# Gate voltages for the next substrate-current measurement

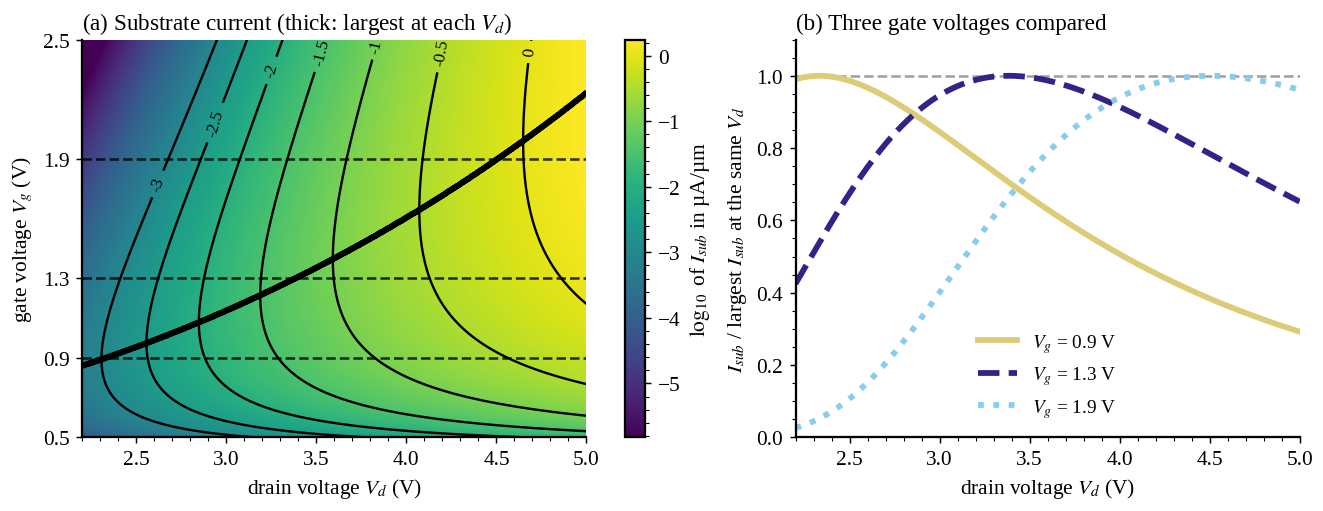

**Proposal.** Measure the substrate current $I_{sub}$ of a real n-channel transistor against drain voltage $V_d$, at gate voltages $V_g$ of 0.9, 1.3 and 1.9 V. Change from one gate voltage to the next where the curves in panel (b) cross. The aim is to follow the largest substrate current without a full gate sweep at every drain voltage, and to test the model that predicts it.

The maps come from a lucky-electron model of a silicon-like device with a 0.8 µm channel and 18 nm oxide. Hot electrons near the drain create electron–hole pairs, and the holes leave as substrate current.

## Why no single gate voltage wins

Follow the thick line in panel (a). It climbs because a higher gate voltage does two opposing things: it brings more electrons into the channel, but it leaves less voltage $U$ across the high-field region near the drain.

Ionisation varies roughly as $\exp(-B_i\ell/U)$, where $B_i = 1.72$ MV/cm is the ionisation field and $\ell = 111.4$ nm is the length over which the field builds up. Their product is 19.2 V. Losing 0.1 V from $U = 2$ V therefore cuts this factor by about 40%. The same loss from $U = 4$ V cuts it by only about 12%. At high drain voltage, extra electrons are bought cheaply, so the best gate voltage rises.

## The three options

**0.9 V: the low-drain end.** The yellow curve leads up to the first crossing, near $V_d = 2.9$ V. Beyond that it falls steadily further below the maximum.

This setting has a second use. If an ageing test follows, the shortest lifetime need not lie at the largest substrate current, because lifetime in the model also depends on how much ionisation each unit of drain current produces. At $V_d = 3.5$ V, among nine gate voltages calculated between 0.59 and 3.5 V, lifetime is shortest at 0.95 V, while substrate current is largest at 1.32 V.

**1.3 V: the middle, and the choice if only one sweep is possible.** Compare the lowest point of each curve in panel (b) over the whole drain range. The dark blue curve has the highest minimum.

It also preserves the overall voltage dependence well. Between 2.5 and 4.5 V, its fraction of the maximum goes from about 0.68 to 0.78. The total rise in current is thus overstated by only about 15%, although the maximum itself grows by more than two decades. The two shortfalls nearly cancel because they lie on opposite sides of the curve's peak.

**1.9 V: the high-drain end.** The dotted curve leads after the second crossing. Extending its trend downward would be costly: between 4.5 and 2.5 V it drops from the maximum to about 0.11 of it. A sweep at this gate voltage would exaggerate the fall of the largest current by a factor of about nine.

Using all three settings in turn means following the uppermost curve in panel (b). Its deepest dip is at one of the two crossings; the height there gives the largest shortfall the plan accepts.

## What to measure

1. Determine the threshold voltage, drain current and series resistance of the device first.
2. Sweep $V_d$ from 2.2 to 5.0 V in 0.2 V steps at all three gate voltages.
3. Around the yellow–dark blue and dark blue–dotted crossings, refine the steps to 0.05 V, extending 0.2 V to either side.
4. At three drain voltages, one in each option's leading range, sweep the gate as well. This checks the height of the true maximum.

The crossings deserve the finest steps because they can be found without knowing that maximum. Both curves are divided by the same number at each drain voltage, so where they cross, the two substrate currents themselves are equal. A displacement of 0.1 V from either crossing makes them differ by roughly 5 to 10%. A current ratio accurate to 2% therefore locates each crossing to within about 0.04 V.

## How the result decides the next step

**Crossings agree, but all currents are off by one common factor.** Adjust the ionisation prefactor and keep the gate schedule. The prefactor almost cancels when two gate voltages are compared at the same drain voltage, so it can recolour panel (a) while barely moving the thick line.

**Crossings move to higher drain voltage.** Extend the ranges of the lower gate settings. A larger $B_i\ell$ would do this, but so would a lower threshold or a larger drain resistance, which is why step 1 comes first. Even with those known, the shift constrains the product $B_i\ell$, not its two factors separately.

**Current ratios disagree in a way that no single $B_i\ell$ can repair.** Calculate electron heating along the channel next. The present model ties ionisation to the local field and overstates it when the field peak is narrower than the distance electrons need to adjust their energy. More gate sweeps would then add less than a better account of that distance.

Timing: the run behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
